\section*{How many sidebands does periodic noise analysis of a sampler need?}

I am simulating the thermal noise of a track-and-sample stage with switch resistance $R=100~\Omega$, sampling capacitance $C=1$ pF, clock frequency $f_s=100$ MHz and temperature $T=300$ K. In my model the resistance stays connected to the capacitor, its noise is white, and an ideal sampler reads the capacitor voltage once per clock period.

The periodic noise analysis keeps the sidebands from $-K$ to $K$, and I set $K=100$. What fraction of the low-frequency output density does this miss? Which $K$ guarantees that at most 1\,\% is missing?

\section*{Answer}

With $K=100$ you miss 9.999\,\% of the density. Setting $K=1014$ guarantees your target. Both follow from comparing the full sum of folded noise with its truncated version.

I use two-sided densities throughout, and ``low-frequency'' means the limit $f\to0$.

\textbf{1. Noise before sampling.} The resistor has the voltage density $2k_BTR$. The $RC$ filter turns it into
\begin{equation}
S_v(f)=\frac{2k_BTR}{1+(f/f_c)^2},\qquad f_c=\frac{1}{2\pi RC}.
\end{equation}
Here $f_c=1.59$ GHz, so the ratio that governs the folding is
\begin{equation}
a=\frac{f_c}{f_s}=15.92.
\end{equation}
The inverse Fourier transform of $S_v$ is the autocorrelation
\begin{equation}
R_v(\tau)=\frac{k_BT}{C}\,e^{-|\tau|/RC}.
\end{equation}

\textbf{2. Noise after sampling.} Let $T_s=1/f_s$. I normalise the density of the samples so that its integral from $-f_s/2$ to $f_s/2$ is their variance:
\begin{equation}
S_d(f)=T_s\sum_{m=-\infty}^{\infty}R_v(mT_s)\,e^{-2\pi i f mT_s}
=\sum_{n=-\infty}^{\infty}S_v(f+nf_s).
\end{equation}
The second equality is Poisson's summation formula. Its term $n$ is the noise that sideband $n$ folds to the output frequency $f$.

At $f=0$ the first sum is a geometric series in $q=e^{-T_s/RC}$:
\begin{equation}
S_d(0)=\frac{k_BT}{Cf_s}\,\frac{1+q}{1-q}
=\frac{k_BT}{Cf_s}\coth(\pi a),
\end{equation}
because $T_s/(2RC)=\pi a$. For your circuit
\begin{equation}
S_d(0)=41.42\ \mathrm{nV^2/Hz}.
\end{equation}

\textbf{3. What truncation removes.} The analysis keeps
\begin{equation}
S_K(0)=2k_BTR\left[1+2\sum_{n=1}^{K}\frac{a^2}{n^2+a^2}\right].
\end{equation}
Since $k_BT/(Cf_s)=2k_BTR\,\pi a$, the missing fraction is
\begin{equation}
\varepsilon_K=1-\frac{S_K(0)}{S_d(0)}
=\frac{2\tanh(\pi a)}{\pi a}\sum_{n=K+1}^{\infty}\frac{a^2}{n^2+a^2}.
\end{equation}
The summand decreases with $n$, so the sum lies between two integrals of the same function, one starting at $K+1$ and the other at $K$. With
\begin{equation}
\int_K^\infty\frac{a^2}{x^2+a^2}\,dx=a\arctan\frac{a}{K},
\end{equation}
this gives
\begin{equation}
\frac{2}{\pi}\tanh(\pi a)\arctan\frac{a}{K+1}
<\varepsilon_K<
\frac{2}{\pi}\tanh(\pi a)\arctan\frac{a}{K}.
\end{equation}
For $f_c\gg f_s$ the hyperbolic tangent tends to 1. For $Kf_s\gg f_c$ each arctangent tends to its argument, and $K+1$ may be replaced by $K$ because $K\gg a\gg1$. Both bounds then lead to
\begin{equation}
\boxed{\varepsilon_K\simeq\frac{2f_c}{\pi Kf_s}}
\end{equation}
The right-hand side is also a strict upper bound on $\varepsilon_K$ for every $K\ge1$, since $\tanh(\pi a)<1$ and $\arctan x<x$ for $x>0$.

The missing fraction $\varepsilon_K$ is plotted against $K$ for your circuit, with $R=100~\Omega$, $C=1$ pF and $f_s=100$ MHz held fixed. The boxed estimate lies well above the direct sums while $K$ is smaller than $a$, and merges with them at large $K$. The horizontal line marks your limit of 1\,\%.

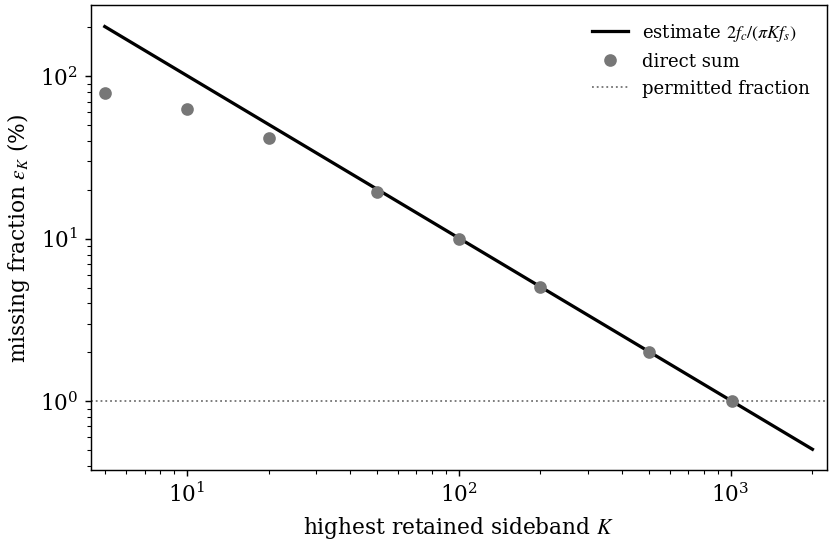

\textbf{4. Your setting, $K=100$.} The highest retained sideband is centred at $Kf_s=10.0$ GHz. The boxed formula gives
\begin{equation}
\varepsilon_K\simeq\frac{2\times1.592\ \mathrm{GHz}}{\pi\times10.0\ \mathrm{GHz}}
=10.13\,\%.
\end{equation}
Adding up the retained terms directly gives
\begin{equation}
S_K(0)=37.28\ \mathrm{nV^2/Hz},\qquad
\varepsilon_K=9.999\,\%.
\end{equation}
This lies between the two arctangent bounds, 9.950\,\% and 10.05\,\%.

\textbf{5. Choosing $K$.} Let $\varepsilon$ be the permitted missing fraction. Because the boxed expression is an upper bound, it is sufficient to take
\begin{equation}
K\ge\frac{2f_c}{\pi\varepsilon f_s}=1013.2.
\end{equation}
Rounding up gives $K=1014$. The direct sum for this $K$ misses 0.9986\,\%, which meets your limit of 1\,\%.

In terms of frequency, the condition reads
\begin{equation}
Kf_s\ge\frac{2f_c}{\pi\varepsilon},
\end{equation}
which is 101.3 GHz here. The clock frequency has dropped out of the right-hand side: at fixed $R$, $C$ and $\varepsilon$, halving the clock frequency doubles the number of sidebands this criterion asks for.